# Extended Nijboer-Zernike series for the through-focus point image

## Statement

Let $n\ge m\ge0$ be integers with $n-m$ even, $p=(n-m)/2$, $q=(n+m)/2$, $f$ real and $v=2\pi r>0$. With Zernike radial polynomials normalised to $R_n^m(1)=1$,

$$V_n^m=\int_0^1 e^{if\rho^2}R_n^m(\rho)J_m(v\rho)\rho\,d\rho
=e^{if}\sum_{l=1}^{\infty}(-2if)^{l-1}\sum_{j=0}^{p}c_{lj}\frac{J_{m+l+2j}(v)}{l\,v^l},$$

$$c_{lj}=(-1)^p(m+l+2j)\binom{m+j+l-1}{l-1}\binom{j+l-1}{l-1}\binom{l-1}{p-j}\Big/\binom{q+l+j}{l}.$$

Binomials whose lower index exceeds the upper are zero. For $p=0$, $c_{l0}=l$.

**Image model.** A pinhole is treated as a point and imaged by a scalar system with uniform pupil transmission and pupil phase $f\rho^2+\alpha\rho^2\cos2\theta$. The amplitude is

$$U(r,\varphi)=\frac1\pi\int_0^1\!\!\int_0^{2\pi}e^{i(f+\alpha\cos2\theta)\rho^2+iv\rho\cos(\theta-\varphi)}\rho\,d\theta\,d\rho .$$

At distance $x$ from the image centre and defocus $z$, $r=x\,\mathrm{NA}/\lambda$ and $f=\pi\,\mathrm{NA}^2z/\lambda$. This fixes the sign of $z$. The part of $I(r,0)-I(r,\pi/2)$ linear in $\alpha$, with $I=|U|^2$, is

$$S=16\,\alpha\,\mathrm{Im}\big(\overline{V_0^0}\,V_2^2\big).$$

To leading order in $v$,

$$S\simeq\frac{\alpha v^2}{2}g(f),\qquad g(f)=\frac{2\sin y}{f^2}\left(\frac{\sin y}{y}-\cos y\right),\quad y=\frac f2 .$$

## Question of response

A KrF exposure has an assumed wavelength of 248 nm, NA 0.6 and $f=3$, hence $z=$ 658 nm. The assumed astigmatism is $\alpha=$ 0.1 rad, and the assumed observation distance is $x=$ 50 nm. How does $S$ respond when one quantity changes and the other inputs stay fixed?

1. The defocus is reversed.
2. The defocus is doubled.
3. The distance $x$ is halved.
4. NA is lowered to 0.5, with $x$, $z$, $\lambda$ and $\alpha$ fixed.

### Reasoning

At the start $S>0$: the derivative of $\sin y-y\cos y$ is $y\sin y$, so $g>0$ for $0<f<2\pi$.

1. Changing $f$ to $-f$ conjugates every $V_n^m$. $S$ keeps its size and changes sign.
2. The factor $\sin(f/2)$ approaches its zero at $f=2\pi$. $S$ stays positive but collapses.
3. $S$ scales as $v^2$ to leading order, so the law predicts a fall to one quarter.
4. Here $v^2$ and $f$ both scale as $\mathrm{NA}^2$. The first multiplies $S$ by 0.694, while $g$ changes by the factor 0.978. $S$ falls.

### Calculation

The series gives the initial value $S=$ 0.00354. The leading law gives 0.00380. The ratios of new to initial $S$ are:

| Change | Leading law | Series |
|---|---:|---:|
| $f=-3$ | −1 | −1 |
| $f=6$ | 0.0617 | 0.0527 |
| $x$ halved | 1/4 | 0.264 |
| NA 0.5 | 0.679 | 0.696 |

Reversal exchanges the brighter and darker axes. The other three changes weaken the difference without reversing it, and doubling the defocus leaves less than a tenth.

Reversing and doubling the defocus, the first two changes, are shown by the leading law for $S$ as a function of $f$, with the series values marked at $f=-3$, 3 and 6; the wavelength is 248 nm, NA is 0.6, $\alpha=$ 0.1 rad and $x=$ 50 nm throughout. The curve is odd in $f$, so reversal only changes the sign of $S$, whereas doubling moves the system from near the maximum almost to the zero at $f=2\pi$. The series values lie slightly closer to zero than the leading law.

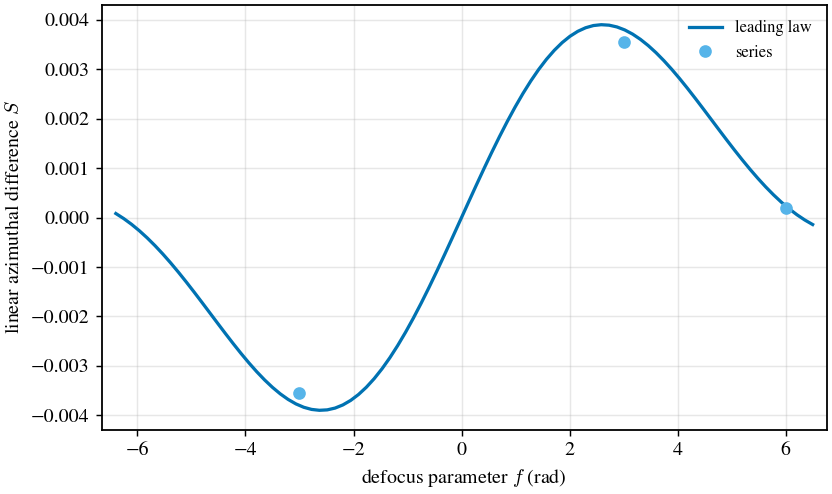

## Proof of the series

Put $t=\rho^2$, $k=l-1$ and $D=d/dt$. The expansion

$$e^{ift}=e^{if}\sum_{k\ge0}\frac{(-if)^k(1-t)^k}{k!}$$

converges uniformly on $[0,1]$, so it may be integrated term by term. Let $P_j^{(a,b)}$ denote the Jacobi polynomial at argument $2t-1$. Then $R_n^m=t^{m/2}P_p^{(0,m)}$, and Rodrigues' formula reads

$$(1-t)^at^bP_j^{(a,b)}=\frac{(-1)^j}{j!}D^j\big[(1-t)^{a+j}t^{b+j}\big].$$

**Bessel integral.** Integrate by parts $j$ times, using $D[t^{-m/2}J_m(v\sqrt t)]=-\tfrac v2t^{-(m+1)/2}J_{m+1}(v\sqrt t)$. Sonine's integral

$$\int_0^1\rho^{\nu+1}(1-\rho^2)^\mu J_\nu(v\rho)\,d\rho=2^\mu\mu!\,\frac{J_{\nu+\mu+1}(v)}{v^{\mu+1}}$$

with $\nu=m+j$, $\mu=k+j$ then gives

$$\int_0^1\rho^{m+1}(1-\rho^2)^kP_j^{(k,m)}J_m(v\rho)\,d\rho=(-1)^j2^k\frac{(k+j)!}{j!}\frac{J_{m+l+2j}(v)}{v^l}.$$

**Projection.** Write $P_p^{(0,m)}=\sum_ja_jP_j^{(k,m)}$ and $s=p-j$; terms with $j>p$ are absent by degree. Apply Rodrigues' formula to $P_j^{(k,m)}$ and integrate by parts. Since $D^jP_p^{(0,m)}=\frac{(q+j)!}{q!}P_s^{(j,m+j)}$, a second use of the formula and $s$ further integrations leave a beta integral:

$$\int_0^1(1-t)^kt^mP_j^{(k,m)}P_p^{(0,m)}dt=(-1)^s\binom ks\frac{(q+j)!\,(k+j)!}{j!\,(q+k+j+1)!}.$$

Division by the squared norm $\frac{(j+k)!(j+m)!}{(2j+k+m+1)\,j!\,(j+k+m)!}$ yields

$$a_j=(-1)^{p-j}\binom k{p-j}(m+l+2j)\frac{(q+j)!\,(m+j+k)!}{(q+l+j)!\,(m+j)!}.$$

Multiplying $a_j$ by the Bessel integral and by $(-if)^k/k!$, then summing over $j$ and $k$ with the prefactor $e^{if}$, gives the stated series. $\square$

## Proof of the response law

Since $\int_0^{2\pi}\cos2\theta\,e^{iv\rho\cos(\theta-\varphi)}d\theta=-2\pi J_2(v\rho)\cos2\varphi$, first order in $\alpha$ gives $U=2V_0^0-2i\alpha V_2^2\cos2\varphi$. Squaring the modulus and subtracting the two azimuths gives $S$.

For small $v$, $J_0(v\rho)\to1$ and $J_2(v\rho)\simeq v^2\rho^2/8$, so

$$\mathrm{Im}\big(\overline{V_0^0}V_2^2\big)\simeq\frac{v^2}{32}\int_0^1\!\!\int_0^1t^2\sin f(t-t')\,dt\,dt'.$$

Exchanging $t$ and $t'$ replaces $t^2$ by $(t^2-t'^2)/2$. The reflection $(t,t')\to(1-t',1-t)$ then replaces $t+t'$ by its mean, 1. With $w=|t-t'|$ the double integral becomes

$$\int_0^1w(1-w)\sin(fw)\,dw=\frac{2(1-\cos f)}{f^3}-\frac{\sin f}{f^2}=g(f).\qquad\square$$